## Appendix A. Index change of a silicon nitride film on removal of its N–H absorption

### A.1 Problem

A model silicon nitride film has two absorption bands, which stand for the N–H stretching fundamental ($j=1$) and its first overtone ($j=2$). Let $\nu=1/\lambda=\omega/2\pi c$ be the vacuum wavenumber, and let the power absorption coefficient $\alpha$ be defined by the decay $e^{-\alpha r}$ of the intensity over a distance $r$. Before annealing, band $j$ contributes

$$
\alpha_j(\nu)=\frac{a_j\Gamma_j^2\nu^2}{D_j(\nu)},\qquad D_j(\nu)=(\nu_j^2-\nu^2)^2+\Gamma_j^2\nu^2 . \tag{A1}
$$

The line shape and the following parameters are assumed, so every numerical result below belongs to the model.

| Band | Centre $\nu_j$ (cm$^{-1}$) | Width $\Gamma_j$ (cm$^{-1}$) | Peak $a_j$ (cm$^{-1}$) |
|---|---|---|---|
| 1, fundamental | 3400 | 100 | 400 |
| 2, overtone | 6600 | 150 | 2 |

Annealing is assumed to remove a fraction $\eta$ = 0.9 of each band without changing its centre or width, and to leave the rest of the absorption spectrum unchanged at all frequencies. With $\Delta$ denoting the value after annealing minus the value before,

$$
\Delta\alpha(\nu)=-\eta\,[\alpha_1(\nu)+\alpha_2(\nu)] . \tag{A2}
$$

The film is the core of a symmetric slab waveguide of assumed thickness $d$ = 400 nm. Between 1450 nm and 1600 nm, the film without the two bands has an assumed constant real index $n_{\mathrm f}$ = 2.0, and the cladding has an assumed constant real index $n_{\mathrm{cl}}$ = 1.45. Annealing changes neither the dimensions nor the cladding.

1. Derive the relation that gives the index change $\Delta n$ from the spectrum $\Delta\alpha$.
2. Evaluate it for one band, and locate the extrema of that band's contribution.
3. Find $\Delta\alpha$ and $\Delta n$ at $\lambda$ = 1550 nm, and determine the sign of $\Delta n$ between 1450 nm and 1600 nm.
4. To first order in the band strengths, find the changes in effective index and absorption of the fundamental TE mode at 1550 nm. Find also the shift of a resonance at this wavelength in a resonator of fixed length that carries this mode.

### A.2 From causality to the index change

The film is taken to be linear, isotropic, non-magnetic and local in its response. A plane wave varies as $\exp[i\omega(Nr/c-t)]$, with complex index $N=n+i\kappa$ and $N^2=1+\chi$, where $\chi$ is the electric susceptibility. The intensity is proportional to the squared modulus of the field, so

$$
\alpha=\frac{2\omega\kappa}{c}=4\pi\nu\kappa . \tag{A3}
$$

Causality means that the polarization depends on the field at earlier times. Hence $\chi(z)=\int_0^\infty G(t)\,e^{izt}\,dt$ with a real response function $G$, which we take to be absolutely integrable. It follows that $\chi$ is analytic for $\operatorname{Im}z>0$ and that $\chi(-w)=\chi(w)^*$ for real $w$. Both before and after annealing, we further take $\chi$ to be smooth on the real axis, to fall at least as fast as $1/|z|$ in the upper half-plane, and to describe an absorbing medium, $\operatorname{Im}\chi(w)>0$ for $w>0$.

Consider any function $f$ with the same analyticity, symmetry, smoothness and decay. Close the real axis with a large semicircle in the upper half-plane, whose contribution vanishes because of the decay. For $\operatorname{Im}z>0$ the point $z$ lies inside the contour and $z^*$ lies outside, so Cauchy's theorem gives

$$
f(z)=\frac{1}{2\pi i}\int_{-\infty}^{\infty}\frac{f(w)}{w-z}\,dw,\qquad
0=\frac{1}{2\pi i}\int_{-\infty}^{\infty}\frac{f(w)}{w-z^*}\,dw .
$$

Adding the complex conjugate of the second equation to the first replaces $f(w)$ by $2i\operatorname{Im}f(w)$. Since $\operatorname{Im}f$ is odd, the negative frequencies can be folded onto the positive ones:

$$
f(z)=\frac1\pi\int_{-\infty}^{\infty}\frac{\operatorname{Im}f(w)}{w-z}\,dw
=\frac2\pi\int_0^\infty\frac{w\operatorname{Im}f(w)}{w^2-z^2}\,dw . \tag{A4}
$$

Now let $z$ approach a real frequency $\omega>0$ from above. By the Sokhotski–Plemelj formula the real part becomes a principal value, denoted by $\mathrm P$:

$$
\operatorname{Re}f(\omega)=\frac2\pi\,\mathrm P\!\int_0^\infty\frac{w\operatorname{Im}f(w)}{w^2-\omega^2}\,dw . \tag{A5}
$$

To apply this to $N-1$, we must show that the square root $N=\sqrt{1+\chi}$ has no branch point in the upper half-plane. Equation (A4) with $f=\chi$ and $z=z'+iz''$ gives

$$
\operatorname{Im}\chi(z)=\frac{4z'z''}{\pi}\int_0^\infty\frac{w\operatorname{Im}\chi(w)}{|w^2-z^2|^2}\,dw ,
$$

which is nonzero for $z'\neq0$ and $z''>0$. On the imaginary axis the denominator in (A4) is $w^2+z''^2$, so $\chi$ is real and positive there. Thus $1+\chi$ is nowhere zero or real and negative, and its principal square root is analytic. The function $N-1$ inherits the symmetry and smoothness of $\chi$ and behaves as $\chi/2$ at large $|z|$.

We may therefore put $f=N-1$ in (A5). With $w\kappa(w)=c\,\alpha(w)/2$ from (A3),

$$
n(\omega)-1=\frac c\pi\,\mathrm P\!\int_0^\infty\frac{\alpha(w)}{w^2-\omega^2}\,dw .
$$

This Kramers–Kronig relation holds for the film in both states and is linear in $\alpha$. Subtracting one state from the other cancels all absorption that annealing leaves unchanged:

$$
\boxed{\;\Delta n(\omega)=\frac c\pi\,\mathrm P\!\int_0^\infty\frac{\Delta\alpha(w)}{w^2-\omega^2}\,dw\;} \tag{A6}
$$

No expansion in $\Delta\alpha$ has been made. Substituting $\omega=2\pi c\nu$ and $w=2\pi c\nu'$ gives the wavenumber form

$$
\Delta n(\nu)=\frac{1}{2\pi^2}\,\mathrm P\!\int_0^\infty\frac{\Delta\alpha(\nu')}{\nu'^2-\nu^2}\,d\nu' . \tag{A7}
$$

With $\Delta\alpha$ and the wavenumbers in cm$^{-1}$, both $\Delta\alpha\,d\nu'$ and the denominator have the unit cm$^{-2}$, and $\Delta n$ is a pure number.

### A.3 The contribution of one band

To evaluate (A7) for the shape (A1), introduce

$$
g_j(\nu)=\frac{S_j}{\nu_j^2-\nu^2-i\Gamma_j\nu},\qquad S_j=\frac{a_j\Gamma_j}{4\pi} .
$$

Both bands have $\Gamma_j<\nu_j$, and the poles $\nu=-i\Gamma_j/2\pm(\nu_j^2-\Gamma_j^2/4)^{1/2}$ lie in the lower half-plane. Moreover, $g_j(-\nu)=g_j(\nu)^*$ on the real axis, and $g_j$ falls as $\nu^{-2}$. It therefore obeys (A5), whose form is the same in wavenumbers as in frequencies.

The imaginary part is $\operatorname{Im}g_j=S_j\Gamma_j\nu/D_j$, so $4\pi\nu\operatorname{Im}g_j=\alpha_j$. The right-hand side of (A7), evaluated with $\alpha_j$ in place of $\Delta\alpha$, is consequently $\operatorname{Re}g_j$. Equation (A2) then gives $\Delta N=-\eta(g_1+g_2)$, with real part

$$
\Delta n=\Delta n_1+\Delta n_2,\qquad
\Delta n_j(\nu)=-\eta S_j\,\frac{\nu_j^2-\nu^2}{D_j(\nu)} . \tag{A8}
$$

Removing a band lowers the index on its long-wavelength side, $\nu<\nu_j$, and raises it on its short-wavelength side. At the band centre, where the band's absorption falls most, its contribution to $\Delta n$ is zero.

**Extrema.** Put $p=\nu_j^2-\nu^2$, so that $D_j=p^2+\Gamma_j^2(\nu_j^2-p)$. The derivative of $p/D_j$ with respect to $p$ is $(\Gamma_j^2\nu_j^2-p^2)/D_j^2$, which vanishes at $p=\mp\Gamma_j\nu_j$. The maximum (upper signs) and minimum (lower signs) are

$$
\nu_{j\pm}=\sqrt{\nu_j(\nu_j\pm\Gamma_j)},\qquad
\Delta n_j(\nu_{j\pm})=\pm\frac{\eta\,a_j}{4\pi(2\nu_j\pm\Gamma_j)} . \tag{A9}
$$

Above $\nu_{j+}$, the contribution $\Delta n_j$ decreases monotonically towards zero.

**Wings.** In the variable $\tau=\nu-\nu_j^2/\nu$, the band is the Lorentzian $\alpha_j=a_j\Gamma_j^2/(\tau^2+\Gamma_j^2)$. The inverse relation is $\nu=[\tau+(\tau^2+4\nu_j^2)^{1/2}]/2$. The half-maximum points $\tau=\pm\Gamma_j$ are thus separated by $\Gamma_j$ in wavenumber, which identifies $\Gamma_j$ as the full width at half maximum. Since $d\nu/d\tau$ equals $1/2$ plus an odd function of $\tau$, the area of the band is

$$
A_j=\int_0^\infty\alpha_j\,d\nu=\frac12\int_{-\infty}^{\infty}\frac{a_j\Gamma_j^2}{\tau^2+\Gamma_j^2}\,d\tau=\frac\pi2\,a_j\Gamma_j .
$$

Hence $S_j=A_j/2\pi^2$, and for $\nu\neq\nu_j$ equation (A8) can be written as

$$
\Delta n_j=-\frac{\eta A_j}{2\pi^2(\nu_j^2-\nu^2)}\,\frac{1}{1+\rho_j^2},\qquad
\rho_j=\frac{\Gamma_j\nu}{\nu_j^2-\nu^2} . \tag{A10}
$$

Where $\rho_j^2\ll1$, the index change is set by the removed area and the position of the band. Dropping the last factor overestimates its magnitude by the fraction $\rho_j^2$. The absorption change of the band is $\Delta\alpha_j=-\eta a_j\rho_j^2/(1+\rho_j^2)$. In the wings it is therefore of second order in $\rho_j$, whereas the index change is of first order.

### A.4 Numerical values for the film

At $\lambda$ = 1550 nm the wavenumber is $\nu$ = 6451.6 cm$^{-1}$, which lies between the two band centres. Equations (A1), (A2) and (A8) give the following values.

| Quantity | Band 1 | Band 2 |
|---|---|---|
| $S_j$ (cm$^{-2}$) | 3180 | 23.9 |
| $\nu_j^2-\nu^2$ (cm$^{-2}$) | −3.01 × 10⁷ | 1.94 × 10⁶ |
| $\Gamma_j\nu$ (cm$^{-2}$) | 6.45 × 10⁵ | 9.68 × 10⁵ |
| $D_j$ (cm$^{-4}$) | 9.04 × 10¹⁴ | 4.69 × 10¹² |
| $\Delta\alpha_j$ (cm$^{-1}$) | −0.166 | −0.360 |
| $\Delta n_j$ | 9.52 × 10⁻⁵ | −8.88 × 10⁻⁶ |

For the overtone, the substitution in (A8) reads

$\Delta n_2$ = −0.9 × (23.9 cm$^{-2}$) × (1.94 × 10⁶ cm$^{-2}$) / (4.69 × 10¹² cm$^{-4}$) = −8.88 × 10⁻⁶.

Summing the two bands gives

**$\Delta\alpha$ = −0.525 cm$^{-1}$ and $\Delta n$ = 8.64 × 10⁻⁵.**

The attenuation in decibels per unit length is $10\alpha/\ln 10$, so the absorption loss of the film falls by 2.28 dB/cm.

The overtone supplies 68 percent of this decrease. The fundamental nevertheless determines the sign of the index change, because its contribution is opposite in sign and larger in magnitude by a factor of 10.7. Its area is $A_1$ = 6.28 × 10⁴ cm$^{-2}$, against $A_2$ = 471 cm$^{-2}$ for the overtone. In (A10), $\rho_1^2$ = 4.61 × 10⁻⁴ and $\rho_2^2$ = 0.250. Area and position thus give the fundamental's contribution to better than one part in a thousand, while the overtone's contribution requires its width as well.

The same formulas give the wavelength dependence.

| $\lambda$ (nm) | $\Delta\alpha$ (cm$^{-1}$) | $\Delta n_1$ | $\Delta n_2$ | $\Delta n$ |
|---|---|---|---|---|
| 1450 | −0.245 | 7.95 × 10⁻⁵ | 5.03 × 10⁻⁶ | 8.46 × 10⁻⁵ |
| 1500 | −1.16 | 8.71 × 10⁻⁵ | 1.07 × 10⁻⁵ | 9.77 × 10⁻⁵ |
| 1550 | −0.525 | 9.52 × 10⁻⁵ | −8.88 × 10⁻⁶ | 8.64 × 10⁻⁵ |
| 1600 | −0.261 | 1.04 × 10⁻⁴ | −4.58 × 10⁻⁶ | 9.95 × 10⁻⁵ |

The overtone's contribution changes sign at its centre, 1515 nm. By (A9) it has a maximum of 1.07 × 10⁻⁵ at 1498 nm and a minimum of −1.10 × 10⁻⁵ at 1533 nm.

The whole interval of the table lies above $\nu_{1+}$ in wavenumber, so $\Delta n_1$ is smallest at the shortest wavelength, where it equals 7.95 × 10⁻⁵. This exceeds the magnitude of the overtone's minimum. Annealing therefore raises the index of the model film at every wavelength from 1450 nm to 1600 nm.

Compared with the fundamental's contribution $\Delta n_1$, which is positive and rises smoothly with wavelength, the overtone's contribution $\Delta n_2$ is small throughout this interval. The figure shows both and their sum, calculated from (A8) with $\eta$ = 0.9 and the assumed band parameters. The overtone gives $\Delta n$ a local maximum and a local minimum on opposite sides of its centre at 1515 nm, but the sum stays well above zero.

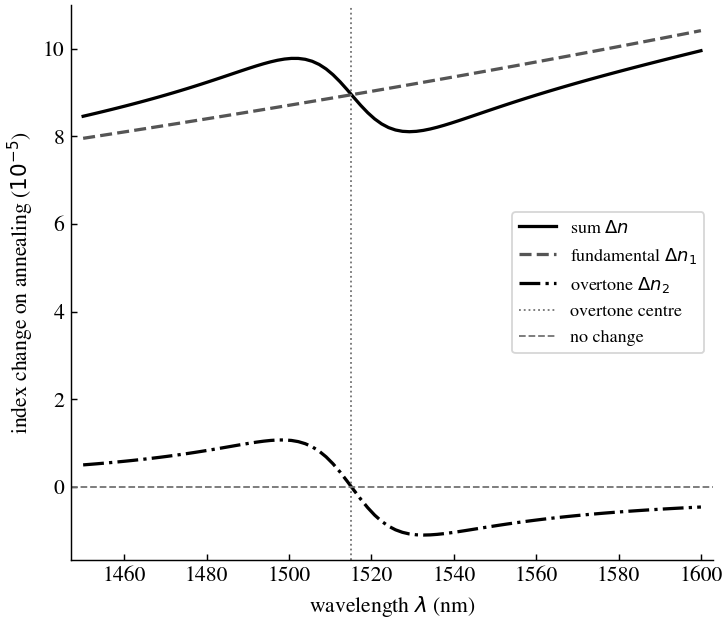

### A.5 The guided mode and the resonance shift

Let $x$ be the coordinate normal to the slab, with the core at $|x|<d/2$, and let $k=2\pi/\lambda$. The electric field $E(x)$ of a TE mode with propagation constant $\beta$ obeys

$$
\frac{d^2E}{dx^2}+\left[k^2N(x)^2-\beta^2\right]E=0 . \tag{A11}
$$

Take the slab without the bands as the unperturbed guide. Its fundamental mode is $E=\cos(2ux/d)$ in the core and $E=\cos u\,\exp[-v(2|x|/d-1)]$ in the cladding. Continuity of $dE/dx$ and equation (A11) in the two regions require

$$
v=u\tan u,\qquad u^2+v^2=V^2,\qquad V=\frac{kd}{2}\sqrt{n_{\mathrm f}^2-n_{\mathrm{cl}}^2} .
$$

These conditions combine to $u=V\cos u$ with $0<u<\pi/2$. The effective index $n_{\mathrm{eff}}=\beta/k$ follows from $n_{\mathrm{eff}}^2=n_{\mathrm f}^2-(2u/kd)^2$.

The integral of $E^2$ is $(d/2)(1+\sin^2u/v)$ over the core and $(d/2)\cos^2u/v$ over the two claddings together. The fraction in the core is therefore

$$
C=\frac{v+\sin^2u}{1+v} .
$$

Now vary (A11) to first order, multiply by the unperturbed field and integrate over $x$. After two integrations by parts, the terms containing the change of the field cancel, leaving

$$
\delta(\beta^2)=\frac{\int\delta(k^2N^2)\,E^2\,dx}{\int E^2\,dx} . \tag{A12}
$$

At fixed $k$, a change $\delta N$ of the core index gives $\delta(N^2)=2n_{\mathrm f}\,\delta N$. Here $\delta N$ is $g_1+g_2$ before annealing and $(1-\eta)(g_1+g_2)$ afterwards. The difference between the two states is $\Delta\beta=kq\,\Delta N$, with $q=n_{\mathrm f}C/n_{\mathrm{eff}}$. The modal power absorption coefficient is $2\operatorname{Im}\beta$, so the real and imaginary parts give

$$
\Delta n_{\mathrm{eff}}=q\,\Delta n,\qquad \Delta\alpha_{\mathrm{mode}}=q\,\Delta\alpha . \tag{A13}
$$

Varying $k$ in (A12) at fixed indices gives the group index of the unperturbed guide:

$$
n_{\mathrm g}=\frac{d\beta}{dk}=\frac{n_{\mathrm f}^2C+n_{\mathrm{cl}}^2(1-C)}{n_{\mathrm{eff}}} .
$$

Take the resonance condition to be $L\operatorname{Re}\beta=2\pi m$, with round-trip length $L$ and integer order $m$. For fixed $L$ and $m$, the real part of $\beta$ at resonance is the same before and after annealing, so $n_{\mathrm g}\,\Delta k+k\,\Delta n_{\mathrm{eff}}=0$. The bands' own contribution to $n_{\mathrm g}$ multiplies the first-order quantity $\Delta k$ and hence enters at second order. With $\Delta k/k=-\Delta\lambda/\lambda$,

$$
\Delta\lambda=\lambda\,\frac{\Delta n_{\mathrm{eff}}}{n_{\mathrm g}}=\lambda\,\frac{q\,\Delta n}{n_{\mathrm g}} . \tag{A14}
$$

At 1550 nm the slab has $V$ = 1.117, for which $u$ = 0.7878 and $v$ = 0.7916. These give $n_{\mathrm{eff}}$ = 1.748, $C$ = 0.722, $q$ = 0.826 and $n_{\mathrm g}$ = 1.987. Equation (A13) yields

**$\Delta n_{\mathrm{eff}}$ = 7.14 × 10⁻⁵ and $\Delta\alpha_{\mathrm{mode}}$ = −0.434 cm$^{-1}$,**

so the absorption loss of the mode falls by 1.89 dB/cm. Equation (A14) yields

**$\Delta\lambda$ = (1550 nm) × (7.14 × 10⁻⁵) / 1.987 = 55.7 pm.**

The fundamental contributes 61.4 pm to this shift and the overtone −5.72 pm. The resonance of the model guide moves to longer wavelength, whereas inserting the overtone alone in (A6) would give a shift of the opposite sign.